Student: Before any derivation, tell me exactly what is being claimed.

Lecturer: Take a model itinerant ferromagnet, a metal electrode in a magnetic memory cell, treated as a bulk electron gas at zero temperature. Spin up is the majority spin. With s = ħ²/2m, the Kohn–Sham energies are

ε↑(k) = s k²,  ε↓(k) = s k² + Δ,  Δ > 0.

The occupied states fill spheres of radius k↑ and k↓. A spin-flip pair moves an electron from an occupied up state k to an empty down state k + q, with q > 0. Its energy is

D(k) = ε↓(k+q) − ε↑(k) = Δ + s(q² + 2k·q).

The claim is that these energies fill the Stoner continuum between

E₊(q) = Δ + s(q² + 2k↑q)

and the larger of zero and

E₋(q) = Δ + s(q² − 2k↑q).

Student: And "weak" means what?

Lecturer: Here it means that both spheres are occupied, 0 < k↓ < k↑. They share one Fermi level, so s k↑² = s k↓² + Δ. In the fully polarised gas the down sphere is empty, and the Fermi energy E_F↑ = s k↑², measured from the bottom of the up band, lies below Δ.

FIRST DERIVATION: GEOMETRY OF THE ALLOWED PAIRS

Student: The edges look like k·q = ±k↑q put into D. What about Pauli blocking?

Lecturer: That is the point to settle. The upper edge is quick. Since k·q ≤ k↑q, no pair exceeds E₊. The bound is reached at k = k↑ along +q, where the final wave number k↑ + q exceeds k↓, so the final state is empty.

Student: At the lower edge k points against q, and the final wave number is |q − k↑|. That can fall inside the down sphere.

Lecturer: So use the common Fermi level. With Δ = s(k↑² − k↓²) and p = |k + q|,

D = s(p² − k↓²) + s(k↑² − k²).

An allowed pair has p ≥ k↓ and k ≤ k↑, with the Fermi surfaces included as limits. Both terms are then non-negative, and so is D. The same substitution gives

E₋(q) = s[(q − k↑)² − k↓²].

There are two cases.

Case 1: q < k↑ − k↓ or q > k↑ + k↓. Then |q − k↑| > k↓, so the pair with k = −k↑ along q is allowed. The minimum is E₋, which is positive.

Case 2: k↑ − k↓ ≤ q ≤ k↑ + k↓. A triangle with sides k↑, k↓ and q exists. It gives a pair with k = k↑ and p = k↓, for which D = 0. The lower edge is zero, while E₋ is zero or negative.

Student: So E₋ first reaches zero at q = k↑ − k↓, and the continuum stays gapless up to k↑ + k↓. But you have found two ends. Why is there no hole between them?

Lecturer: Start at any allowed k and move it straight away from the point −q, the centre of the blocked sphere. The distance |k + q| grows, so the pair stays allowed until k reaches the up Fermi surface. The unblocked part of that surface is a whole sphere or a spherical cap, and each is connected. All allowed k are therefore connected, and the continuous function D takes every value between its ends.

Student: And with the down sphere empty?

Lecturer: Nothing is blocked. As k runs through the up sphere, k·q covers the interval from −k↑q to k↑q, so D fills the range from E₋ to E₊. Completing the square gives

E₋(q) = Δ − E_F↑ + s(q − k↑)².

Its minimum is Δ − E_F↑, at q = k↑, and it is positive.

SECOND DERIVATION: ABSORPTION FROM THE EQUATION OF MOTION

Student: I would like a route in which nobody decides by hand which pairs are blocked.

Lecturer: Then drive the system and see where it absorbs. Let a_k and b_k remove an up and a down electron. Add the transverse Kohn–Sham field

H′ = U e^(−iωt + ηt) Σ_k b†_(k+q) a_k + h.c.,  η → 0⁺,

and follow P_k = ⟨a†_k b_(k+q)⟩. Two commutators are needed:

[a†_k b_(k+q), H₀] = D(k) a†_k b_(k+q),

[a†_k b_(k+q), b†_(k+q) a_k] = a†_k a_k − b†_(k+q) b_(k+q).

Terms of H′ with another k commute with the pair operator, and so does the Hermitian conjugate part. To first order in U,

iħ dP_k/dt = D(k) P_k + U e^(−iωt + ηt) [f↑(k) − f↓(k+q)],

where f is 1 inside a sphere and 0 outside. The driven solution is

P_k = U e^(−iωt + ηt) [f↑(k) − f↓(k+q)] / [ħω + iħη − D(k)].

Summing over k and dividing by U e^(−iωt + ηt) and the volume gives the response χ₀(q,ω). Its spectral function is

S(q,ω) = −Im χ₀/π = ∫ d³k/(2π)³ [f↑(k) − f↓(k+q)] δ(ħω − D(k)).

Student: The occupations enter as a difference. Can the two terms cancel and open a gap?

Lecturer: Evaluate them. The delta function fixes the component of k along q at

κ = (ħω − Δ − s q²)/(2 s q)

and contributes a factor 1/(2 s q). What remains is the area of a disc cut from each sphere. The up disc has area π(k↑² − κ²), and the down disc π[k↓² − (κ + q)²], each replaced by zero if negative. Now (κ + q)² − κ² = (ħω − Δ)/s. With the common Fermi level this gives

k↓² − (κ + q)² = A − ħω/s,  A = k↑² − κ².

Therefore

S = [max(0, A) − max(0, A − ħω/s)] / (16π² s q).

For ω > 0 the second term is smaller than the first whenever A > 0, and both vanish when A ≤ 0. So there is absorption precisely when |κ| < k↑, that is, when

|ħω − Δ − s q²| < 2 s k↑ q.

This is E₋ < ħω < E₊, together with ħω > 0. The zero floor and the absence of holes come out together.

Student: And negative ω?

Lecturer: There S ≤ 0. It records the reverse pairs, from an occupied down state to an empty up state, with energy −ħω. Integrating S over all ħω removes the delta function and leaves n↑ − n↓ = (k↑³ − k↓³)/6π², which checks the prefactor.

Student: The fully polarised gas has no common Fermi level with the down band.

Lecturer: It has f↓ = 0, so S = max(0, A)/(16π² s q). The condition |κ| < k↑ again gives the interval from E₋ to E₊, with the minimum Δ − E_F↑ at q = k↑.

Student: This is the Kohn–Sham response. Doesn't the exchange-correlation kernel move the edges?

Lecturer: Take an adiabatic transverse kernel g(q), real and independent of ω. Then χ = χ₀/(1 − gχ₀), and

Im χ = Im χ₀ / |1 − gχ₀|²

wherever the denominator is nonzero. Inside the continuum Im χ₀ ≠ 0, so the denominator cannot vanish and absorption remains. Outside it, absorption requires a pole, 1 = gχ₀. The kernel reshapes the weight and leaves the edges in place.

NUMBERS FOR THE MODEL

Student: Put numbers in.

Lecturer: Assume k↑ = 10 nm⁻¹, k↓ = 9 nm⁻¹ and a mass of 2 electron masses. The common Fermi level gives Δ = 0.362 eV. The continuum reaches zero energy at q = 1 nm⁻¹. At q = 0.5 nm⁻¹ it runs from 0.176 eV to 0.557 eV.

The lower edge falls from Δ at q = 0 to zero at q = k↑ − k↓ and stays there over the rest of the plotted range, while the upper edge keeps rising. Both edges are drawn against q for this weak ferromagnet, with k↑ = 10 nm⁻¹, k↓ = 9 nm⁻¹ and the mass of 2 electron masses held fixed. The pair energies fill the whole region between the two curves.

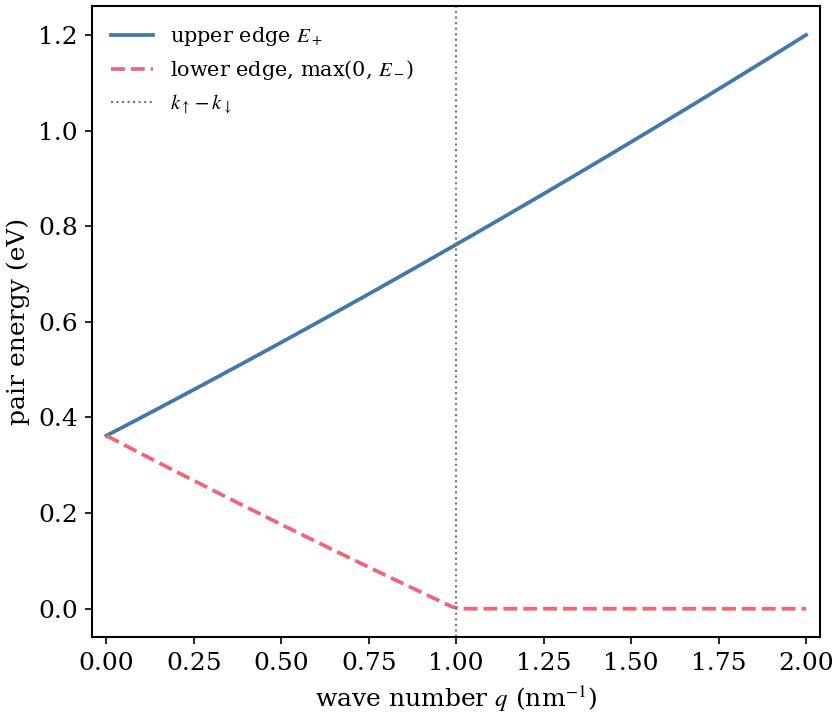

For a separate fully polarised model, keep k↑ and the mass and assume Δ = 2.5 eV. Then E_F↑ = 1.90 eV, and the lowest pair energy is 0.595 eV, at q = 10 nm⁻¹. These values belong to the models.

WHAT EACH ROUTE ASSUMES

Student: Which premises do the two routes share?

Lecturer: Parabolic bands of equal mass, a splitting Δ independent of k, zero temperature, a three-dimensional gas large enough for k to be continuous, and either a common Fermi level or an empty down band.

Student: And separately?

Lecturer: The geometric route assumes that a pair costs the difference of two Kohn–Sham energies and that Pauli exclusion selects the pairs. It gets the ends from inequalities and the filling from continuity. It needs no driving field and yields no intensity.

The response route assumes a weak field, switched on slowly, that couples equally to all pairs at a given q. Exclusion enters through the fermion commutator, and the edges appear as the limits of nonzero absorption. It needs no search for extremal pairs, and it supplies the spectral weight as well. The statement about the kernel adds one premise: g is real and independent of frequency.